An electron drops onto a titanium site in amorphous titanium dioxide and pushes the surrounding oxygen atoms outward. How many phonons does it leave behind, and how widely does that number scatter? In a model with one vibrational mode, both answers follow from a single line of algebra, without computing any final state. The relaxation energy of 0.35 eV used here is an illustrative input, not a value measured or computed for a real film.

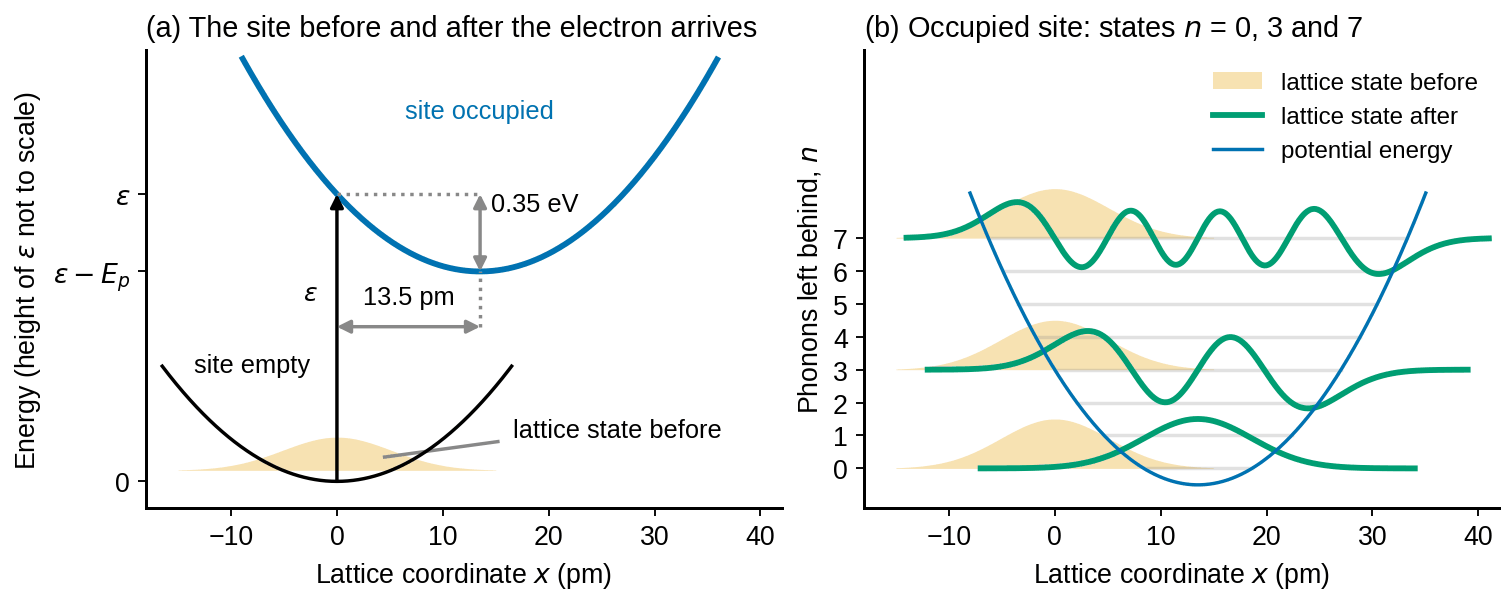

**The two curves.** Let $H_0$ be the Hamiltonian of the lattice around the empty site, an oscillator with stiffness $K$ and frequency $\omega$. The added electron contributes its vertical energy $\varepsilon$ and a constant force $F$:

$$H_1 = H_0 + \varepsilon - Fx .$$

A linear term moves a parabola without bending it. The blue curve in panel (a) is therefore the black one, shifted sideways and with its minimum at $\varepsilon - E_p$, where $E_p = F^2/2K$. If $N$ counts the phonons about the new minimum,

$$H_1 = \varepsilon - E_p + \left(N+\tfrac12\right)\hbar\omega .$$

**The shaded state.** The lattice starts in the ground state $\psi_0$ of the empty site, and the electron arrives too quickly for it to change. Since $H_0\psi_0=\tfrac12\hbar\omega\,\psi_0$, equating the two forms of $H_1$ gives

$$\left(N-\frac{E_p}{\hbar\omega}\right)\psi_0 = -\frac{F}{\hbar\omega}\,x\,\psi_0 .$$

Everything needed is in this line. Take its product with $\psi_0$: the shaded bell is centred on $x=0$, so the right side vanishes and the mean phonon number is

$$\bar n = \frac{E_p}{\hbar\omega}.$$

Now take the squared norm of both sides. The left gives the variance of $N$. On the right, $\langle x^2\rangle=\ell^2/2$ with $\ell^2=\hbar\omega/K$, so

$$\sigma_n^2=\left(\frac{F}{\hbar\omega}\right)^2\frac{\ell^2}{2}=\frac{F^2}{2K\hbar\omega}=\frac{E_p}{\hbar\omega}=\bar n .$$

The variance equals the mean. In the figure, however, the two are different things: the mean is a height, while the variance is built from a slope and a width. Panel (b) lets us read them separately.

**The slope and the width.** At $x=0$ the blue curve falls with slope $-F$, which panel (b) expresses in phonons per picometre. For a parabola, the chord between two points equals the tangent midway between them. Between $x=-5$ and $x=+5$ pm the curve drops from just above level 6 to just below level 1, about 5.2 levels, so $F/\hbar\omega\approx0.52$ pm$^{-1}$.

For the width, use the lowest level. The blue curve cuts it at distances $\ell$ on either side of the minimum, and these crossings are about 10 pm apart. Hence $\ell\approx5$ pm, and

$$\sigma_n^2\approx(0.52)^2\times\frac{5^2}{2}\approx3.4 .$$

**The height.** Follow the blue curve to $x=0$ and find the grey level whose left end lies there. Its number is not yet $\bar n$; add one half. The curve shows potential energy alone, whereas the shaded state also has kinetic energy, $\hbar\omega/4$, and its spread over the upward-curving potential raises the average potential energy by another $\hbar\omega/4$. With that half quantum included, the height agrees with the variance to within the accuracy of the reading.

The same height calibrates the ladder, which carries no energy scale of its own. Divide the 0.35 eV marked in panel (a) by your $\bar n$, and the phonon quantum comes out at 0.10 eV. The electron-addition spectrum then has its mean at $\varepsilon$ and a standard deviation of $\sqrt{\bar n}\,\hbar\omega\approx0.19$ eV.

**The green waves.** Two moments do not fix a distribution. Here the rest is known because $\psi_0$, seen from the displaced well, is a coherent state, and its phonon numbers follow a Poisson law:

$$P_n=e^{-\bar n}\frac{\bar n^{\,n}}{n!}.$$

The top and bottom waves in panel (b) belong to levels equally far from the mean. Their weights are indeed close, with

$$\frac{P_7}{P_0}=\frac{\bar n^{\,7}}{7!}\approx1.3 ,$$

but they are small for different reasons. Each weight is the square of an overlap integral between a green wave and the shaded bell. At the bottom, the green wave never changes sign; the overlap is small because the two bells stand apart. At the top, the green wave is large right under the shading, but it swings from positive to negative there, and the contributions largely cancel. The middle wave avoids both losses: its broad first lobe lies under the shading, and its first trough comes where the bell has almost died away. Its level is the most probable outcome.

**What the equality rests on.** The proof needed $H_1-H_0$ to be linear in $x$. If the occupied site were also softer than the empty one, the difference would contain an $x^2$ term, $\psi_0$ would be squeezed as well as displaced relative to the new well, and the Poisson law would be lost. Equal curvature of the black and blue parabolas is thus the graphical form of the assumption behind $\sigma_n^2=\bar n$.